The straight path behind the corner deflection

THE RESULT. A conducting wall (x = 0, y > 0) has zero potential, and an insulating floor (y = 0, x > 0) has the uniform potential ΔV > 0. A singly charged positive ion moves straight down at height H, at distance x₀ from the wall, with kinetic energy eVᵢ there. In the impulse approximation it lands turned towards the wall by the angle, in radians,

θ₁ = [ΔV/(2πVᵢ)] ln(1 + H²/x₀²).

The corner is taken as unbounded and free of space charge; collisions and the ion's image force are left out.

COMMENT 1, on "linear in angle". The bounded potential that fits both faces is

φ = (2ΔV/π) arctan(x/y).

The force −e∇φ therefore has the components

Fx = −(2eΔV/π) y/(x² + y²),
Fy = +(2eΔV/π) x/(x² + y²).

The ion is pulled to the wall and also slowed.

COMMENT 2, on "impulse approximation". This is where the straight path at constant speed enters. Measure lengths in x₀ (X = x/x₀, Y = y/x₀, h = H/x₀) and speeds in v₀, where Mv₀² = 2eVᵢ. Let p be the speed towards the wall, w the downward speed and κ = ΔV/(πVᵢ). Since dt = −dY/w,

p(0) = κ ∫₀ʰ Y dY / [(X² + Y²) w],
tan θ = p(0)/w(0).

Setting X = 1 and w = 1 throughout gives θ₁ = (κ/2) ln(1 + h²). The ion mass has cancelled.

COMMENT 3, on the true path. Drop the assumption and integrate both force components once along the old path. To first order in κ,

w = 1 − κA, with A(Y) = arctan h − arctan Y,
X = 1 − κξ, with ξ(Y) = ½ ∫ ln[(1 + h²)/(1 + t²)] dt, t from Y to h.

At the floor, ξ(0) = h − arctan h.

COMMENT 4, on the first correction. Insert this path in Comment 2 and keep κ². With

J = ∫₀ʰ ln(1 + t²)/(1 + t²) dt,

integration by parts gives three coefficients of κ²:

slower descent: ∫₀ʰ YA/(1 + Y²) dY = J/2
approach to the wall: ∫₀ʰ 2Yξ/(1 + Y²)² dY = h − arctan h + J/2 − ½ arctan h · ln(1 + h²)
lower landing speed: ½ arctan h · ln(1 + h²)

The logarithmic products cancel in the sum:

θ₂ = κ² [h − arctan h + J].

Replacing tan θ by θ changes terms from κ³ onwards, so θ₂ is the full second-order term. It is positive, because h > arctan h and J > 0: to this order the impulse formula gives too small an angle.

COMMENT 5, on the size at a buried oxide. Take a 100 eV SF₅⁺ ion in a silicon-on-insulator trench. The silicon wall is treated as an equipotential and the opposite wall is left out. The assumed values are ΔV = 20 V, x₀ = 50 nm and H = 200 nm. Then

κ = 0.0637
θ₁ = 5.17°
θ₂ = 0.852°
θ₂/θ₁ = 16.5 %

To first order the ion drifts κx₀ξ(0) = 8.51 nm towards the wall. This is less than x₀, so it still lands on the floor. At fixed h the ratio θ₂/θ₁ is proportional to ΔV/Vᵢ: doubling the floor potential doubles the relative correction.

The impulse angle θ₁ is compared with the second-order angle θ₁ + θ₂ for ions at different distances x₀ from the wall, with ΔV = 20 V, Vᵢ = 100 V and H = 200 nm held fixed. Both angles fall with distance from the wall, and the gap between them narrows.

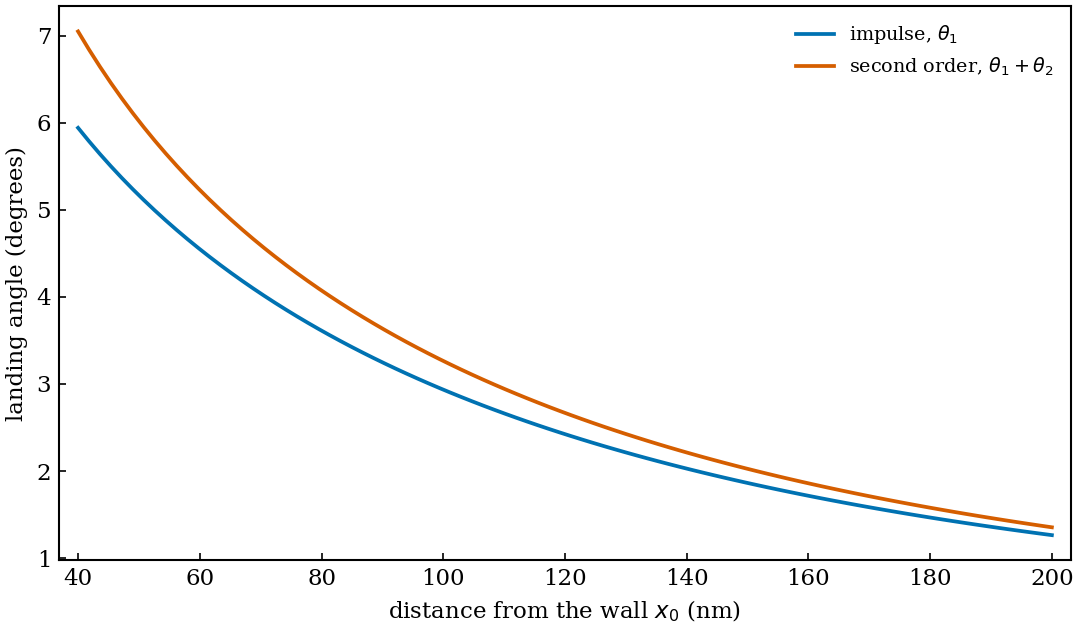

